\section*{Gravity-driven slip of a rim-supported wafer: what changes the margin?}

A horizontal wafer resting on its rim bends under its own weight. It slips if the bending stress, resolved on a glide system, reaches a critical value. We take a (001) Ge wafer of diameter 100~mm at 700~$^\circ$C and change one thing at a time. Does the wafer move towards slip or away from it, and by how much?

\subsection*{Model and conventions}

The wafer has radius $R$, thickness $t\ll R$ and density $\rho$. It is bare, at uniform temperature $T$, and loaded by gravity alone. A frictionless ring supports the whole rim and lets it rotate. We treat the wafer as an elastically isotropic Kirchhoff plate with Young's modulus $E$, Poisson's ratio $\nu$ and downward deflection $w\ll t$. Tension is positive.

The crystal structure enters through the twelve $\{111\}\langle110\rangle$ glide systems of the diamond lattice. We adopt Schmid's law: the wafer is slip-free while the magnitude of the resolved shear stress stays below a critical value $\tau_c$ on every system at every point.

\subsection*{The result to be varied}

The weight per unit area is $q=\rho g t$, with $g$ the acceleration of gravity. The plate equation is $D\nabla^4w=q$, where $D=Et^3/[12(1-\nu^2)]$. With primes for derivatives in the radial coordinate $r$, the bending moments per unit length are $M_r=-D(w''+\nu w'/r)$ and $M_\theta=-D(w'/r+\nu w'')$. The solution that is regular at the centre and has $w=M_r=0$ at the rim is
\begin{equation}
w=\frac{q\,(R^2-r^2)}{64D}\left(\frac{5+\nu}{1+\nu}R^2-r^2\right),
\qquad
w_0=w(0)=\frac{3(1-\nu)(5+\nu)\rho gR^4}{16Et^2}.
\label{eq:sag}
\end{equation}
The stress varies linearly through the thickness, from $-6M/t^2$ on the upper face to $6M/t^2$ on the lower face. With $x=r/R$, the lower face carries
\begin{equation}
\sigma_r=\sigma_0(1-x^2),\qquad
\sigma_\theta=\sigma_0\left(1-\frac{1+3\nu}{3+\nu}x^2\right),\qquad
\sigma_0=\frac{3(3+\nu)\rho gR^2}{8t}.
\label{eq:stress}
\end{equation}

At the centre the stress is equibiaxial, $\boldsymbol{\sigma}=\sigma_0(\mathbf{1}-\mathbf{z}\mathbf{z})$, where $\mathbf{z}$ is the unit normal of the wafer. A glide system has unit plane normal $\mathbf{n}$ and unit slip direction $\mathbf{s}$. Since $\mathbf{n}\cdot\mathbf{s}=0$, its resolved shear $\tau=\mathbf{s}\cdot\boldsymbol{\sigma}\cdot\mathbf{n}$ has magnitude
\begin{equation}
|\tau|=\sigma_0\,|(\mathbf{n}\cdot\mathbf{z})(\mathbf{s}\cdot\mathbf{z})|.
\label{eq:schmid}
\end{equation}
Let $m$ be the largest value of $|\tau|/\sigma_0$ among the twelve systems. On a (001) wafer all four planes have $|\mathbf{n}\cdot\mathbf{z}|=1/\sqrt3$. Eight systems have $|\mathbf{s}\cdot\mathbf{z}|=1/\sqrt2$ and four have $\mathbf{s}\cdot\mathbf{z}=0$, so $m=1/\sqrt6=0.408$.

Away from the centre, the stress is an equibiaxial part $\sigma_r$ plus a uniaxial hoop part $\sigma_\theta-\sigma_r$. A uniaxial stress resolves to at most half its value, so Eq.~\eqref{eq:stress} gives
\begin{equation}
|\tau|\le\sigma_0\left[m(1-x^2)+\frac{1-\nu}{3+\nu}\,x^2\right].
\label{eq:bound}
\end{equation}
The centre therefore carries the largest resolved shear provided $m\ge(1-\nu)/(3+\nu)$. Under that condition the wafer is slip-free when the load ratio
\begin{equation}
\Lambda=\frac{m\sigma_0}{\tau_c}=\frac{3m(3+\nu)\rho gR^2}{8t\,\tau_c}
\label{eq:ratio}
\end{equation}
is below 1. Setting $\Lambda=1$ gives the limiting slip-free radius,
\begin{equation}
R_{\max}=\sqrt{\frac{8t\,\tau_c}{3m(3+\nu)\rho g}}=\frac{R}{\sqrt\Lambda}.
\label{eq:rmax}
\end{equation}

\subsection*{The reference wafer}

The compiled elastic constants of Ge are $C_{11}=129$~GPa, $C_{12}=48$~GPa and $C_{44}=67$~GPa (Råsander 2015, temperature not stated). We assume that they hold at the wafer temperature and use their Voigt averages, $B=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$. Then $E=9BG/(3B+G)=135$~GPa and $\nu=(3B-2G)/(6B+2G)=0.199$. Hence $(1-\nu)/(3+\nu)=0.250$, which is below $m$, and the centre governs.

We assume $t=500~\mu$m, $\rho=5300$~kg/m$^3$ and $\tau_c=0.2$~MPa at $T_0=973.1$~K, and take $g=9.81$~m/s$^2$. The stresses and thresholds below belong to this model wafer.

The central stress is $\sigma_0=0.312$~MPa and its resolved shear is 0.127~MPa. The reference load ratio is $\Lambda_0=0.637$, so the wafer is slip-free, with $R_{\max}=62.7$~mm.

\subsection*{1. The thickness is halved}

\emph{Reasoning.} The wafer weighs half as much, which halves the bending moment. The factor $6/t^2$ that converts moment to stress rises fourfold. The lighter wafer should therefore carry twice the stress, and $R_{\max}$ should fall by a factor $\sqrt2$.

\emph{Calculation.} At $t=250~\mu$m, $\Lambda=1.27$ and $R_{\max}=44.3$~mm, so the wafer slips. The threshold thickness is $\Lambda_0$ times the reference thickness, or 318~$\mu$m.

\subsection*{2. The diameter grows to 150 mm}

\emph{Reasoning.} The total weight grows as $R^2$ and its lever arm as $R$, while the width of the section that carries the moment grows as $R$. The moment per unit length thus grows as $R^2$, and $\Lambda$ should rise by a factor $9/4$. The limit $R_{\max}$ does not contain $R$ and should stay fixed.

\emph{Calculation.} We find $\sigma_0=0.702$~MPa and $\Lambda=1.43$, so the wafer slips. It becomes slip-free above a thickness of 716~$\mu$m. Scaling the thickness in proportion to the diameter leaves $\Lambda$ at $3/2$ of its reference value; keeping $\Lambda$ fixed requires $t\propto R^2$.

\subsection*{3. The elastic constants change}

\emph{Reasoning.} The load is a prescribed force. A softer plate curves more, in inverse proportion to its modulus, and the product of modulus and curvature stays the same. Scaling all $C_{ij}$ together leaves $\nu$ fixed, so it should change the sag and leave $\Lambda$ unchanged. Raising $\nu$ should raise $\Lambda$, but weakly, because $\nu$ is added to 3 in Eq.~\eqref{eq:ratio}.

\emph{Calculation.} Multiplying all $C_{ij}$ by 0.8 at fixed $\tau_c$ increases $w_0$ from 7.50 to 9.37~$\mu$m, and $\Lambda$ stays at 0.637. Raising $\nu$ to 0.3 at fixed $E$ increases $\Lambda$ by 3.1\,\%. It also lowers $(1-\nu)/(3+\nu)$, so the centre still governs.

\subsection*{4. The wafer is cut on (111)}

\emph{Reasoning.} In the isotropic plate $\sigma_0$ is unchanged, so the effect comes from $m$. One glide plane now lies parallel to the surface and carries no shear. The other three are steeper than on (001), which reduces $|\mathbf{n}\cdot\mathbf{z}|$ to $1/3$. Six of their nine systems have $|\mathbf{s}\cdot\mathbf{z}|=2/\sqrt6$ and the rest have zero. Equation~\eqref{eq:schmid} gives $m=2/(3\sqrt6)$, so $\Lambda$ should fall to $2/3$ of its reference value.

\emph{Calculation.} The new $m=0.272$ still exceeds 0.250, so Eq.~\eqref{eq:bound} keeps the maximum at the centre. We obtain $\Lambda=0.424$ and $R_{\max}=76.7$~mm, a gain in radius of 22\,\%.

\subsection*{5. The temperature rises by 100 K}

We hold the dimensions, density and elastic constants fixed and assume a thermally activated threshold,
\begin{equation}
\tau_c(T)=\tau_c(T_0)\exp\left[\frac{Q}{k_B}\left(\frac1T-\frac1{T_0}\right)\right],
\label{eq:tauT}
\end{equation}
with Boltzmann's constant $k_B$ and an assumed $Q=0.6$~eV.

\emph{Reasoning.} The stress stays the same and the threshold falls, so $\Lambda$ rises. The slope $d\ln\Lambda/dT=Q/(k_BT^2)$ is 0.735\,\% per kelvin at $T_0$. A constant slope would give a factor of 2.09. The slope decreases with $T$, so the factor should be smaller than that.

\emph{Calculation.} Equation~\eqref{eq:tauT} gives $\tau_c=0.103$~MPa. The load ratio rises by a factor of 1.95 to 1.24, and the wafer slips. The onset temperature $T_*$ follows from $\Lambda=1$:
\begin{equation}
\frac1{T_*}=\frac1{T_0}+\frac{k_B}{Q}\ln\Lambda_0 .
\end{equation}
It corresponds to 766~$^\circ$C.

\subsection*{6. The support accelerates upwards}

\emph{Reasoning.} We take a constant acceleration $a$, with the wafer at rest relative to the ring. In that frame $g$ becomes $g+a$, so $\Lambda$ should rise by the factor $1+a/g$.

\emph{Calculation.} For $a=3$~m/s$^2$, $\Lambda=0.831$ and the wafer remains slip-free. The threshold is reached at $a=g(1/\Lambda_0-1)=5.60$~m/s$^2$.

\subsection*{The changes side by side}

Rows with $\Lambda>1$ describe the elastic state before any slip. The last column, from Eq.~\eqref{eq:sag}, is the ratio that the plate model takes to be small.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\Lambda/\Lambda_0$ & $\Lambda$ & $R_{\max}$ (mm) & $w_0/t$ \\
\hline
Reference & 1 & 0.64 & 62.7 & 0.015 \\
Half thickness & 2.00 & 1.27 & 44.3 & 0.120 \\
Diameter 150 mm & 2.25 & 1.43 & 62.7 & 0.076 \\
All $C_{ij}$ times 0.8 & 1.00 & 0.64 & 62.7 & 0.019 \\
$\nu=0.3$ & 1.03 & 0.66 & 61.7 & 0.013 \\
(111) surface & 0.67 & 0.42 & 76.7 & 0.015 \\
100 K hotter & 1.95 & 1.24 & 44.9 & 0.015 \\
$a=3$ m/s$^2$ & 1.31 & 0.83 & 54.8 & 0.020 \\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:ratio} is a product, so the factors for changes in different parameters multiply. By Eq.~\eqref{eq:rmax}, $R_{\max}\propto\sqrt{t\,\tau_c}$, and a loss of strength is offset by the same factor in thickness. The wafer that is 100~K hotter regains the reference margin at $t=974~\mu$m.

The load ratio $\Lambda$ is plotted against temperature for the reference wafer and for changes 1, 2, 4 and 6, with $\tau_c$ from Eq.~\eqref{eq:tauT} at $Q=0.6$~eV and all other parameters held fixed along each curve. Each change multiplies the reference curve by a constant factor and so moves the onset of slip, $\Lambda=1$, away from its reference value of 766~$^\circ$C. The larger and the thinner wafer reach the onset below 700~$^\circ$C, whereas the (111) wafer stays slip-free up to 832~$^\circ$C.

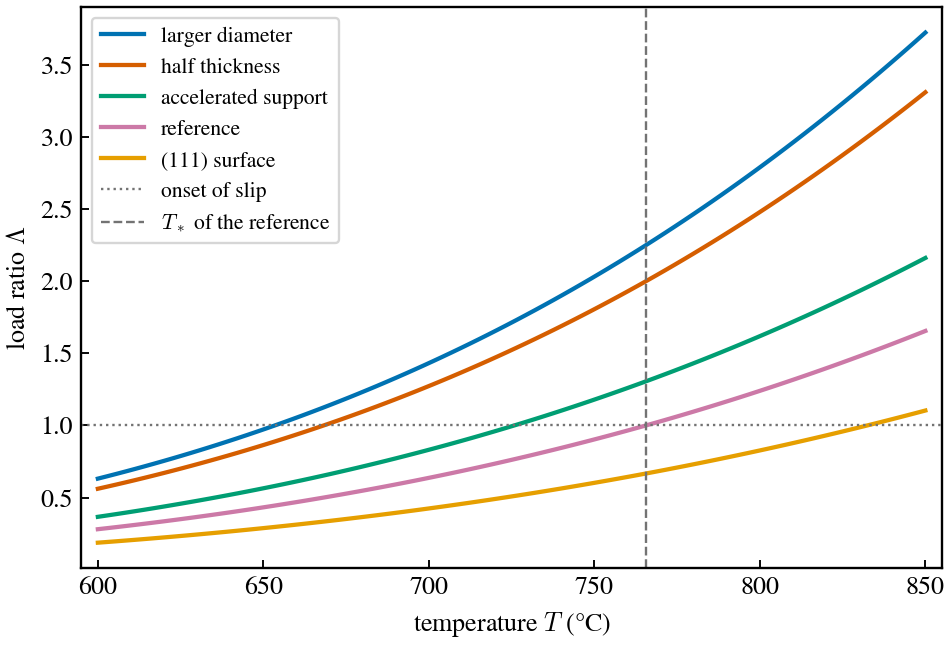

